\section*{Wafer-to-wafer variation in the gamma--Poisson prediction of defect counts}

The gamma--Poisson model turns a count of defects on inspected wafers into a prediction of the count on wafers still to come. One of its premises is that all these wafers share one defect density. We locate that premise in the derivation, let the density vary from wafer to wafer, and derive the first correction. We then evaluate it for a model of bridging defects in a new extreme-ultraviolet (EUV) resist process.

\subsection*{The result with a common density}

Let $\lambda$ be the density of bridges, the expected number per unit area of a fixed line-and-space pattern. We inspect an area $s$ on each of $n$ wafers, so that the total area is $A=ns$. The counts are $k_1,\dots,k_n$, with sum $k$. We want to predict the count $Y$ in a new area $B$, divided equally among $m$ wafers that have not been inspected. There are four premises.

\begin{enumerate}
\item Given the density, the counts in disjoint areas are independent Poisson variables, each with a mean equal to density times area.
\item The inspection records each bridge once and records nothing else.
\item The same density $\lambda$ holds on every wafer, inspected or new.
\item The prior distribution of $\lambda$ is a gamma distribution with shape $a>0$ and rate $b>0$, proportional to $\lambda^{a-1}e^{-b\lambda}$. The rate $b$ is an area, and the prior mean is $a/b$.
\end{enumerate}

By premises 1 to 3 the likelihood is
\begin{equation}
\prod_{i=1}^{n}\frac{(\lambda s)^{k_i}e^{-\lambda s}}{k_i!}\;\propto\;\lambda^{k}e^{-\lambda A}.
\label{eq:like}
\end{equation}
Bayes' theorem multiplies this by the prior, and the posterior is again a gamma distribution:
\begin{equation}
p_0(\lambda)=\frac{\beta^{\alpha}}{\Gamma(\alpha)}\,\lambda^{\alpha-1}e^{-\beta\lambda},
\qquad \alpha=a+k,\qquad \beta=b+A.
\label{eq:post0}
\end{equation}
Its mean is $\lambda_0=\alpha/\beta$ and its variance is $\alpha/\beta^2$. The subscript 0 marks quantities computed with premise 3.

For the prediction we need one integral. If a count is Poisson with mean $\theta$, and $\theta$ is gamma distributed with shape $\nu$ and scale (inverse rate) $\rho$, the probability of the value $y$ is
\begin{equation}
\begin{split}
\mathrm{NB}(y;\nu,\rho)&=\int_0^\infty\frac{\theta^{y}e^{-\theta}}{y!}\,
\frac{\theta^{\nu-1}e^{-\theta/\rho}}{\Gamma(\nu)\,\rho^{\nu}}\,d\theta\\
&=\frac{\Gamma(\nu+y)}{y!\,\Gamma(\nu)}\,\frac{\rho^{y}}{(1+\rho)^{\nu+y}}.
\end{split}
\label{eq:nb}
\end{equation}
This is the negative binomial distribution. Its mean is that of $\theta$, namely $\nu\rho$. By the law of total variance, its variance is the mean of $\theta$ plus the variance of $\theta$, which makes $\nu\rho(1+\rho)$.

In the new area $\theta=\lambda B$, which has shape $\alpha$ and scale $r=B/\beta$. The count $Y$ therefore follows $\mathrm{NB}(y;\alpha,r)$, with mean and variance
\begin{equation}
M=\frac{B(a+k)}{b+A},\qquad
V_0=M\left(1+\frac{B}{b+A}\right)=M+\frac{M^2}{\alpha}.
\label{eq:pred0}
\end{equation}
The term $M$ in $V_0$ is the Poisson noise of the new count. The term $M^2/\alpha$ is our remaining uncertainty about $\lambda$.

\subsection*{Where the common density enters}

Premise 3 was used twice. In Eq.~\eqref{eq:like} it let us pool the inspected wafers into one area $A$, so that $n$ dropped out. In the prediction it let us write the Poisson mean as $\lambda B$ with the same $\lambda$, so that $m$ dropped out. Equation~\eqref{eq:pred0} thus gives the same answer for one large scan on one wafer as for many small scans on many wafers. Dropping the premise requires us to redo both steps.

\subsection*{A density for each wafer}

We keep premises 1, 2 and 4 and give wafer $i$ the density $\lambda u_i$, uniform across that wafer. The factors $u_i$ are independent of each other and of $\lambda$. Each is gamma distributed with shape and rate $1/\epsilon$, so it has mean 1 and variance $\epsilon$. Now $\lambda$ is the mean density of the process, and $\sqrt{\epsilon}$ is the wafer-to-wafer coefficient of variation. We treat $\epsilon$ as known; the limit $\epsilon\to0$ restores premise 3.

At fixed $\lambda$, the Poisson mean $\lambda s u_i$ has shape $1/\epsilon$ and scale $\epsilon\lambda s$. By Eq.~\eqref{eq:nb}, the count $k_i$ follows $\mathrm{NB}(k_i;1/\epsilon,\epsilon\lambda s)$. Multiplying the $n$ probabilities and the prior, and keeping the factors that contain $\lambda$, gives
\begin{equation}
p(\lambda)\propto\lambda^{\alpha-1}e^{-b\lambda}\,(1+\eta\lambda A)^{-(k+1/\eta)},
\qquad \eta=\frac{\epsilon}{n}.
\label{eq:post}
\end{equation}
With equal areas per wafer, the counts still enter through their sum $k$. The number of wafers has returned through $\eta$, the variance of the average of the $n$ factors.

\subsection*{First correction to the posterior}

We expand in $\eta$ at fixed $a$, $b$, $A$ and $k$. With $z=\lambda A$, the series of the logarithm gives
\begin{equation}
-\left(k+\frac1\eta\right)\ln(1+\eta z)
=-z+\frac{\eta}{2}\left[(z-k)^2-k^2\right]+O(\eta^2).
\end{equation}
The term $-z$ rebuilds the posterior of Eq.~\eqref{eq:post0}, and the constant $k^2$ cancels on normalization. What remains is a factor $1+\eta G/2$, where $G=(\lambda A-k)^2$. This factor adds weight to densities that fit the observed count poorly, because part of the misfit can now be assigned to the wafers that were sampled. After normalization, the posterior mean of a polynomial $f(\lambda)$ is
\begin{equation}
\mathrm{E}[f]=\mathrm{E}_0[f]+\frac{\eta}{2}\,\mathrm{Cov}_0(f,G)+O(\eta^2).
\label{eq:cov}
\end{equation}

To evaluate the covariance, define
\begin{equation}
w=\frac{A}{\beta},\qquad d=\lambda_0A-k,\qquad x=\lambda-\lambda_0.
\end{equation}
Here $w$ is the weight of the data in the mean $\lambda_0=w\,k/A+(1-w)\,a/b$, and $d$ is the fitted count minus the observed count. Then $G=d^2+2dAx+A^2x^2$. The central moments of the gamma distribution are
\begin{equation}
\mathrm{E}_0[x^2]=\frac{\alpha}{\beta^2},\qquad
\mathrm{E}_0[x^3]=\frac{2\alpha}{\beta^3},\qquad
\mathrm{E}_0[x^4]=\frac{3\alpha(\alpha+2)}{\beta^4},
\end{equation}
from which
\begin{align}
\mathrm{Cov}_0(x,G)&=\frac{2dA\alpha}{\beta^2}+\frac{2A^2\alpha}{\beta^3},\\
\mathrm{Cov}_0(x^2,G)&=\frac{4dA\alpha}{\beta^3}+\frac{2A^2\alpha(\alpha+3)}{\beta^4}.
\end{align}
The shift of the mean is of order $\eta$, so its square does not affect the variance at first order. Equation~\eqref{eq:cov} then yields
\begin{align}
\mathrm{E}[\lambda]&=\lambda_0\left[1+\eta\,w(d+w)\right]+O(\eta^2),
\label{eq:mean}\\
\mathrm{Var}[\lambda]&=\frac{\alpha}{\beta^2}
\left[1+\eta\left(w^2(\alpha+3)+2dw\right)\right]+O(\eta^2).
\label{eq:var}
\end{align}
The correction to the variance contains the shape $\alpha$, which grows with the count. For $w$ near 1 and $k$ much larger than $a$, $|d|$ and 1, its relative size is close to $\eta k=\epsilon k/n$. The quantity to compare with 1 is therefore $\epsilon$ times the count per inspected wafer.

\subsection*{First correction to the prediction}

The $m$ new wafers have their own factors. The average of these is gamma distributed with shape and rate $m/\epsilon$. At fixed $\lambda$, Eq.~\eqref{eq:nb} shows that $Y$ follows $\mathrm{NB}(y;m/\epsilon,\epsilon\lambda B/m)$, with mean $\lambda B$ and variance $\lambda B+\epsilon\lambda^2B^2/m$. Averaging over the posterior gives, with no expansion,
\begin{equation}
\begin{split}
\mathrm{E}[Y]&=B\,\mathrm{E}[\lambda],\\
\mathrm{Var}[Y]&=B\,\mathrm{E}[\lambda]+B^2\,\mathrm{Var}[\lambda]
+\frac{\epsilon}{m}B^2\,\mathrm{E}[\lambda^2].
\end{split}
\label{eq:total}
\end{equation}
The last term already carries a factor $\epsilon$, so at first order we may use $B^2\mathrm{E}_0[\lambda^2]=Mr(\alpha+1)$ in it. Inserting Eqs.~\eqref{eq:mean} and \eqref{eq:var} in the other two terms, we obtain $\mathrm{Var}[Y]=V_0+\delta V+O(\epsilon^2)$ with
\begin{equation}
\begin{split}
\delta V={}&\underbrace{\frac{\epsilon}{n}\,Mw(d+w)}_{T_1}
+\underbrace{\frac{\epsilon}{n}\,Mr\left[w^2(\alpha+3)+2dw\right]}_{T_2}\\
&+\underbrace{\frac{\epsilon}{m}\,Mr(\alpha+1)}_{T_3}.
\end{split}
\label{eq:dV}
\end{equation}
The term $T_1$ is the shift of the predicted mean, which the Poisson noise follows. The term $T_2$ is the change in our uncertainty about the process mean. Both come from the first use of premise 3, the pooling of the inspected wafers. The term $T_3$ comes from its second use and is the variation of the new wafers themselves.

For a weak prior, $b\to0$, we have $w=1$ and $d=a$. Using $r=M/\alpha$, we can then write Eq.~\eqref{eq:dV} as
\begin{equation}
\delta V=\epsilon M^2\left[\frac1n\left(1+\frac{2a+3}{\alpha}+\frac{a+1}{M}\right)
+\frac1m\left(1+\frac1\alpha\right)\right].
\end{equation}
If also $\alpha\gg2a+3$ and $M\gg a+1$, both round brackets approach 1, and
\begin{equation}
\frac{\delta V}{V_0}\approx\epsilon\,\frac{1/n+1/m}{1/\alpha+1/M}.
\label{eq:rule}
\end{equation}
The numerator falls with the numbers of wafers, and the denominator falls with the numbers of defects. Scanning more area on the same wafers thus makes the relative correction larger. If the new wafers are scanned over the same area $s$ as the old ones, then $M=m\alpha/n$ and Eq.~\eqref{eq:rule} reduces to $\epsilon\alpha/n$.

\subsection*{Size of the correction for bridging defects}

Take a made-up qualification run of the new resist process with $n=8$ wafers and $s=5$~cm$^2$ of pattern inspected on each, in which $k=40$ bridges are found. We assume a prior with $a=2$ and $b=4$~cm$^2$, and we assume a wafer-to-wafer coefficient of variation of 20\%, so that $\epsilon=0.040$. The results below belong to this model with its assumed parameters. The count to be predicted is that of an extended scan of $B=50$~cm$^2$ on a single new wafer, $m=1$.

With a common density, $\alpha=42$ and $\beta=44$~cm$^2$. The posterior mean is $\lambda_0=0.955$~cm$^{-2}$, with a standard deviation of 0.147~cm$^{-2}$. Equation~\eqref{eq:pred0} predicts $M=47.7$ bridges with variance $V_0=102.0$, a standard deviation of 10.1.

For the correction we need $w=0.909$, $d=-1.82$ and $\eta=0.0050$. Equation~\eqref{eq:mean} lowers the posterior mean by 0.41\%, and Eq.~\eqref{eq:var} raises the posterior variance by 16.9\%. The three terms of Eq.~\eqref{eq:dV} are
\begin{equation}
T_1=-0.2,\qquad T_2=9.2,\qquad T_3=93.3.
\end{equation}
Their sum is $\delta V=102.3$. The predicted mean moves by less than one percent, while the predicted variance about doubles and the standard deviation rises to 14.3.

The new wafer's own variation, $T_3$, supplies 91\% of the correction, because it carries the factor $\epsilon/m$ with $m=1$, whereas $T_1$ and $T_2$ carry $\epsilon/n$ with $n=8$. The correction is large compared with the Poisson noise because of the size of the scan: at fixed $\lambda$, the variance of one wafer's count is its mean times $1+\epsilon\lambda\times\text{area}$. At $\lambda=\lambda_0$ this factor is 1.19 for a qualification scan and 2.91 for the extended scan.

To find the error of the expansion, we integrate the unexpanded posterior of Eq.~\eqref{eq:post} numerically and insert its moments in Eq.~\eqref{eq:total}. The result is a mean of 47.5 and a variance of 203.6, against the first-order variance of 204.2. The two variances agree within one percent even though $\delta V$ is about as large as $V_0$. This is consistent with the structure of Eq.~\eqref{eq:total}: the large term is linear in $\epsilon$ at given posterior moments, and the expansion was applied to those moments.

\subsection*{Consequences for alarm limits and sampling}

Suppose an alarm is raised when the count exceeds $L$, where $L$ is $M+3\sqrt{V_0}$ rounded down, here $L=78$. With a common density, the sum of $\mathrm{NB}(y;\alpha,r)$ over $y>L$ gives an alarm probability of 0.34\%. With wafer-to-wafer variation and an unchanged process mean, the probability is
\begin{equation}
P(Y>L)=\int_0^\infty p(\lambda)\sum_{y>L}
\mathrm{NB}\!\left(y;\frac{m}{\epsilon},\frac{\epsilon\lambda B}{m}\right)d\lambda,
\label{eq:tail}
\end{equation}
where $p(\lambda)$ is the normalized form of Eq.~\eqref{eq:post}. For $m=1$, numerical integration gives 2.8\%. A limit meant to flag a shift of the process mean is then crossed, with no such shift, 8.2 times as often as intended.

Since $T_3$ is proportional to $1/m$, dividing the same area $B$ among more wafers reduces the correction. The table gives the first-order correction and the standard deviation (SD) of $Y$, both at first order and from the unexpanded posterior.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & $B/m$ (cm$^2$) & $\delta V/V_0$ (\%) & SD, first order & SD, unexpanded\\
\hline
1 & 50 & 100 & 14.29 & 14.27\\
2 & 25 & 55 & 12.55 & 12.54\\
5 & 10 & 27 & 11.38 & 11.37\\
10 & 5 & 18 & 10.97 & 10.95\\
\hline
\end{tabular}
\end{center}

In the last row the area per wafer equals $s$, and the short estimate $\epsilon\alpha/n$ gives 21\%. For that plan Eq.~\eqref{eq:tail} gives an alarm probability of 0.66\%. As $m$ grows further, the correction tends to $T_1+T_2$, or 8.8\% of $V_0$. That remainder is proportional to $1/n$, so it is reduced by spreading the qualification area over more wafers.

How does a variation that hardly moves the predicted mean produce so many more alarms? The figure shows the predicted distribution of the count in $B=50$~cm$^2$, drawn as smooth curves, for a common density and for $\epsilon=0.040$ with the unexpanded posterior and $m=1$ or $m=10$. On a single new wafer the distribution is wider and its tail beyond $L=78$ falls much more slowly, while dividing the same area among ten wafers brings it most of the way back to the common-density curve.

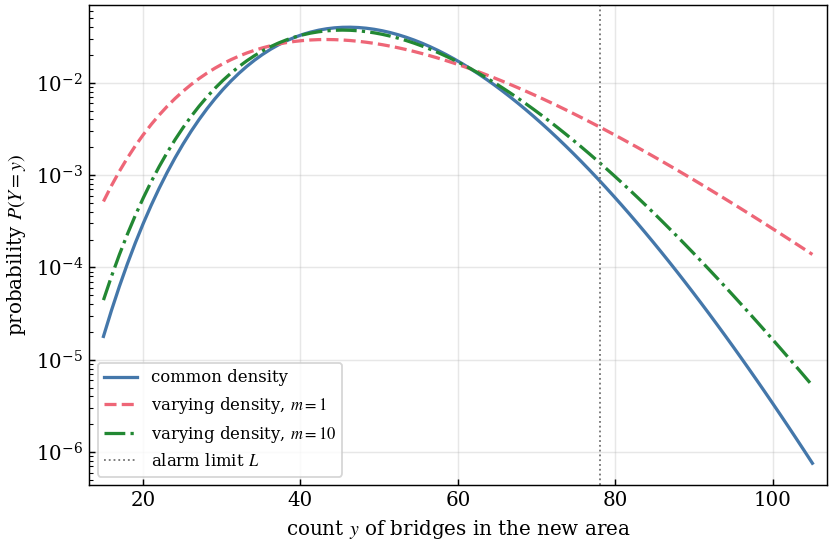

Finally, write $c^2=\mathrm{Var}[\lambda]/\mathrm{E}[\lambda]^2$ and divide the variance in Eq.~\eqref{eq:total} by the squared mean:
\begin{equation}
\frac{\mathrm{Var}[Y]}{\mathrm{E}[Y]^2}
=\frac{1}{\mathrm{E}[Y]}+c^2+\frac{\epsilon}{m}\,(1+c^2)\;>\;\frac{\epsilon}{m}.
\end{equation}
With a common density the same ratio is $1/M+1/\alpha$, which tends to zero as both counts grow. With independent wafer factors, the relative standard deviation of the new count stays above $\sqrt{\epsilon/m}$ however large $A$ and $B$ are. In the model of the resist process this floor is 20\% for one new wafer and 6.3\% for ten.